## Problem: two Tb³⁺ lines with unequal denominators

I take a model Tb³⁺ ion (4f⁸) at an oxide site and compare the forced electric-dipole lines ⁵D₄ → ⁷F₅ and ⁵D₃ → ⁷F₅. Every number in this list is an assumed parameter of the model.

- Level energies as wavenumbers: ⁷F₅ at 2000 $\mathrm{cm^{-1}}$, ⁵D₄ at 20500 $\mathrm{cm^{-1}}$, ⁵D₃ at 26500 $\mathrm{cm^{-1}}$.
- Reference energy inside 4f⁸: $E_{f0}$ = 10000 $\mathrm{cm^{-1}}$.
- One degenerate excited configuration 4f⁷5d: $E_d$ = 80000 $\mathrm{cm^{-1}}$.
- The odd crystal field has rank $t=3$ alone, and $\Omega_2$ = 5 × 10⁻²¹ $\mathrm{cm^2}$.
- Each level labelled ⁵D$_J$ contains the pure term state ⁷F$_J$ with weight $w$ = 0.05; the rest is ⁵D$_J$. The level ⁷F₅ is pure, since ⁵D has no $J=5$.

**Find** the line strengths $S/e^2$ with a common denominator, with the first correction in the level energies, and with the full denominators. How far off is the ⁵D₃ line if I calibrate the common-denominator formula on the ⁵D₄ line?

## Solution

### 1. The amplitude

Let $a$ be the upper level, $b$ the lower one, $d_q=rC^1_q$ the dipole operator without its charge, and $V=\sum_p A_{3p}r^3C^3_p$ the odd field, both summed over electrons. To first order in $V$,

$$\langle a|d_q|b\rangle=-\sum_k\left[\frac{\langle a|d_q|k\rangle\langle k|V|b\rangle}{E_d-E_b}+\frac{\langle a|V|k\rangle\langle k|d_q|b\rangle}{E_d-E_a}\right].$$

The states $k$ span all of 4f⁷5d at one energy, so I can sum over them by closure. No 5d electron is present in $a$ or $b$, so each product becomes a one-electron operator within the 4f shell, with the projector $P_d$ on 5d in the middle.

I define unit tensors by $\langle f\|u^\lambda\|f\rangle=1$, $U^\lambda=\sum_i u^\lambda(i)$, and

$$\langle JM|U^\lambda_\mu|J'M'\rangle=(-1)^{J-M}\begin{pmatrix}J&\lambda&J'\\-M&\mu&M'\end{pmatrix}\langle J\|U^\lambda\|J'\rangle .$$

Recoupling gives

$$C^1_qP_dC^3_p=\sum_{\lambda\mu}\langle1q\,3p|\lambda\mu\rangle\,g_\lambda u^\lambda_\mu,$$

$$g_\lambda=(-1)^\lambda\sqrt{2\lambda+1}\begin{Bmatrix}1&3&\lambda\\3&3&2\end{Bmatrix}N,\qquad N=\langle f\|C^1\|d\rangle\langle d\|C^3\|f\rangle .$$

In the opposite order the Clebsch-Gordan coefficient gains $(-1)^{1+3-\lambda}=(-1)^\lambda$, and the rest is unchanged. Rank $\lambda$ therefore carries the factor

$$F_\lambda=\frac1{E_d-E_b}+\frac{(-1)^\lambda}{E_d-E_a}.$$

With equal denominators the odd ranks cancel. With unequal ones they survive. For $t=3$ the triangle rule leaves $\lambda=2,3,4$.

### 2. The line strength

I define $S$ as the sum of $e^2|\langle aM|d_q|bM'\rangle|^2$ over $q$, $M$ and $M'$. The sum over $M,M'$ removes cross terms between different $\lambda$ or $\mu$ and gives $|\langle a\|U^\lambda\|b\rangle|^2/(2\lambda+1)$. Next, $\sum_{q\mu}\langle1q\,3p|\lambda\mu\rangle^2=(2\lambda+1)/7$, and terms with $p\ne p'$ vanish because $\mu=q+p$. With $\Delta=E_d-E_{f0}$,

$$S=e^2\sum_{\lambda=2,3,4}\Omega_\lambda\left(\frac{\Delta F_\lambda}{2}\right)^2|\langle a\|U^\lambda\|b\rangle|^2,$$

$$\Omega_\lambda=\frac{4K}{\Delta^2}(2\lambda+1)\begin{Bmatrix}1&3&\lambda\\3&3&2\end{Bmatrix}^2 .$$

Here $K=\frac{N^2}{7}\sum_p|A_{3p}|^2\langle4f|r|5d\rangle^2\langle5d|r^3|4f\rangle^2$ is the same for all three ranks. I use this definition of $\Omega_\lambda$ for odd $\lambda$ too.

### 3. Expansion in the level energies

Put $x_a=E_a-E_{f0}$ and $x_b=E_b-E_{f0}$, with $|x_a|,|x_b|<\Delta$. For even $\lambda$,

$$\left(\frac{\Delta F_\lambda}{2}\right)^2=1+\frac{x_a+x_b}{\Delta}+\frac{(x_a+x_b)^2/4+x_a^2+x_b^2}{\Delta^2}+\dots$$

To first order this is

$$S=e^2\sum_{\lambda\ \mathrm{even}}\Omega_\lambda\left[1+2R_\lambda(E_a+E_b-2E_{f0})\right]|\langle a\|U^\lambda\|b\rangle|^2,\qquad R_\lambda=\frac1{2\Delta}.$$

For odd $\lambda$, $\Delta F_\lambda/2=-(E_a-E_b)/(2\Delta)+\dots$. The odd ranks are first order in the amplitude but second order in $S$, the same order as the last even term written above. I therefore add them only together with the full even factor. Without expansion, the ratio of the two factors is

$$\left|\frac{F_{\rm odd}}{F_{\rm even}}\right|=\frac{E_a-E_b}{2E_d-E_a-E_b}.$$

### 4. Intensity parameters and matrix elements

The 6j symbols give $\Omega_3=\tfrac{35}{8}\Omega_2$ and $\Omega_4=\tfrac{55}{8}\Omega_2$, so

- $\Omega_3$ = 2.19 × 10⁻²⁰ $\mathrm{cm^2}$,
- $\Omega_4$ = 3.44 × 10⁻²⁰ $\mathrm{cm^2}$.

$U^\lambda$ does not act on spin, so only the ⁷F part of the upper level reaches ⁷F₅. The term ⁷F of 4f⁸ is a filled spin-up shell plus one spin-down electron. For $\lambda>0$ the filled shell contributes nothing, and $|\langle{}^7F\|U^\lambda\|{}^7F\rangle|=1$. With $L=S_{\rm spin}=3$,

$$|\langle{}^5D_J\|U^\lambda\|{}^7F_5\rangle|^2=11\,w\,(2J+1)\begin{Bmatrix}J&\lambda&5\\3&3&3\end{Bmatrix}^2 .$$

| Squared element | ⁵D₄ → ⁷F₅ | ⁵D₃ → ⁷F₅ |
|---|---|---|
| $\lambda=2$ | 0.0286 | 0.00873 |
| $\lambda=3$ | 0.0166 | 0.0196 |
| $\lambda=4$ | 7.03 × 10⁻⁴ | 0.0129 |

### 5. Numbers

The gap is $\Delta$ = 70000 $\mathrm{cm^{-1}}$, hence $R_\lambda$ = 7.14 × 10⁻⁶ cm.

For the ⁵D₄ line the two inverse denominators are

- $1/(E_d-E_b)$ = 1.282 × 10⁻⁵ cm,
- $1/(E_d-E_a)$ = 1.681 × 10⁻⁵ cm.

Half their sum times $\Delta$ is 1.037; half their difference times $\Delta$ has magnitude 0.1395. Both are pure numbers. The common-denominator strength is

$$S_0/e^2=\Omega_2|U^2|^2+\Omega_4|U^4|^2,$$

which gives 1.67 × 10⁻²² $\mathrm{cm^2}$. The ⁵D₃ line follows in the same way.

| Quantity | ⁵D₄ → ⁷F₅ | ⁵D₃ → ⁷F₅ |
|---|---|---|
| $S_0/e^2$, common denominator ($\mathrm{cm^2}$) | 1.67 × 10⁻²² | 4.87 × 10⁻²² |
| First-order factor $1+2R(x_a+x_b)$ | 1.036 | 1.121 |
| $S/e^2$ to first order ($\mathrm{cm^2}$) | 1.73 × 10⁻²² | 5.46 × 10⁻²² |
| Full even factor $(\Delta F_{\rm even}/2)^2$ | 1.075 | 1.216 |
| $\lvert F_{\rm odd}/F_{\rm even}\rvert$ | 0.135 | 0.186 |
| Odd-rank part of $S/e^2$ ($\mathrm{cm^2}$) | 7.06 × 10⁻²⁴ | 1.81 × 10⁻²³ |
| $S/e^2$, full denominators ($\mathrm{cm^2}$) | 1.87 × 10⁻²² | 6.11 × 10⁻²² |
| $S/S_0$ | 1.118 | 1.254 |

The correction is larger for ⁵D₃, whose denominator $E_d-E_a$ is smaller. In both lines the second-order and higher terms, odd ranks included, add more to $S/S_0$ than a tenth of the first-order correction, so I keep the full denominators for the answer.

Full denominators are compared with the first-order correction for both lines, as $S/S_0$ against $E_d$, with ⁷F₅, ⁵D₄ and ⁵D₃ held at 2000, 20500 and 26500 $\mathrm{cm^{-1}}$ and $E_{f0}$ at 10000 $\mathrm{cm^{-1}}$. For each line the full result lies above the first-order one, and the gap between them widens as $E_d$ comes down towards the 4f⁸ levels.

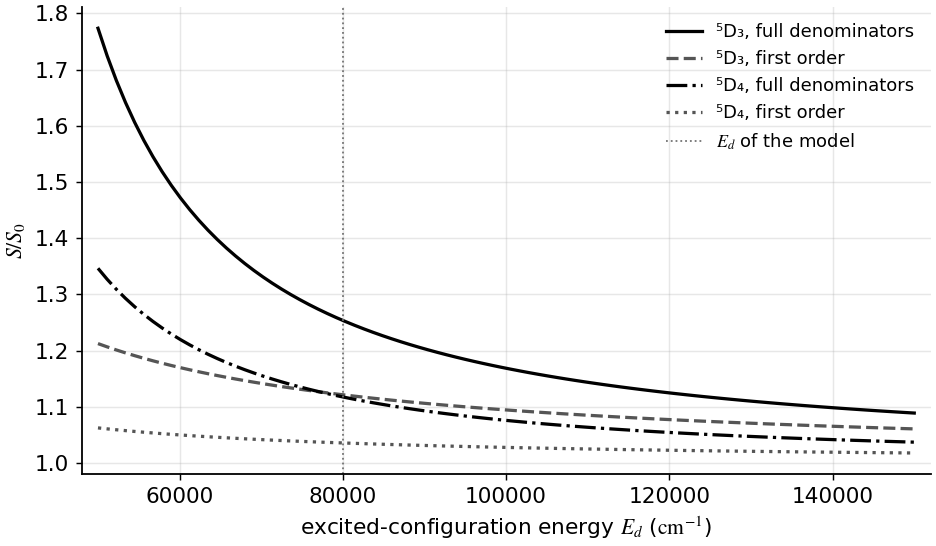

### 6. Calibration on the ⁵D₄ line

Suppose I keep the ratio $\Omega_4/\Omega_2$ and fit $\Omega_2$ so that the common-denominator formula reproduces the full ⁵D₄ strength. The fitted value is

$$\Omega_2^{\rm fit}=\Omega_2\,\frac{S({}^5D_4)}{S_0({}^5D_4)},$$

or 5.59 × 10⁻²¹ $\mathrm{cm^2}$. It predicts $S/e^2$ = 5.44 × 10⁻²² $\mathrm{cm^2}$ for ⁵D₃ → ⁷F₅, against 6.11 × 10⁻²² $\mathrm{cm^2}$ from the full denominators.

**Answer:** the calibrated common-denominator formula puts the ⁵D₃ line too low by 10.9 %. The mixing weight $w$ and the assumed $\Omega_2$ cancel from this percentage; the energies and the rank-three field determine it.